# Constructing the GW levels of stretched H₂

We have two hydrogen atoms 8 bohr apart, one s function on each, and one-shot GW on restricted Hartree–Fock with direct-RPA screening. The bonding orbital $g$ is full, the antibonding $u$ empty. I want the levels of $g$, using only lengths.

Start in the top row. From the Hartree–Fock level $e_g$, walk right by the gap $D$ to $e_u$, then by the RPA charge excitation $\Omega$. You are now at the only pole of the self-energy of $g$: an electron in $u$ plus one charge excitation. Call the whole walk $s=D+\Omega$.

The second row adds the coupling. If the pole has residue $R$, its state couples to $g$ with strength $\sqrt R$. Stand that up as the green leg, at right angles to half the walk. The hypotenuse is $\rho=\sqrt{s^2/4+R}$.

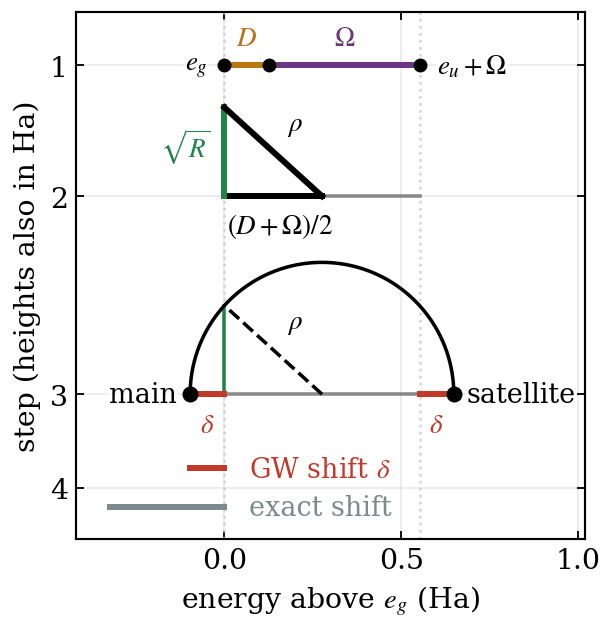

In the third row, swing $\rho$ about the midpoint. The arc lands on the two solutions of

$$(\omega-e_g)(\omega-e_g-s)=R,$$

the main level and the satellite. Each lies outside its dotted line by the same red length $\delta$: this is level repulsion.

The same drawing gives the spectral weights. Look at where the green line meets the diameter. It cuts off a short piece, $\delta$, on the left and a long piece, $s+\delta$, on the right. The main level's weight is the long piece over the whole diameter, about $0.65/0.75\approx0.87$. The satellite gets the rest. So $e_g$ is the centre of gravity of the two levels, and the lighter one sits further away.

Now the bottom row. Grey is the shift from full diagonalization in the same two orbitals. It is large because the restricted determinant puts both electrons on one atom half of the time, which raises $e_g$. Red recovers only a fraction of it.

Could we repair GW by moving its pole closer? Keep the green leg fixed and shrink the walk. The midpoint slides towards $e_g$, and the red piece grows. But $\rho$ is one side of a triangle, so it is shorter than the other two together:

$$\delta=\rho-\frac{s}{2}<\sqrt R .$$

The green leg is the ceiling, reached only when the pole arrives at $e_g$ itself. Its length is about a quarter of a hartree. Lay it along the grey bar, and read off how much of the bar stays uncovered.

That uncovered piece settles the question. With a single pole above $e_g$ and no static correction, the pole's position cannot be the whole fault. The residue would have to be at least the square of the grey length. At this separation, GW needs a taller green leg.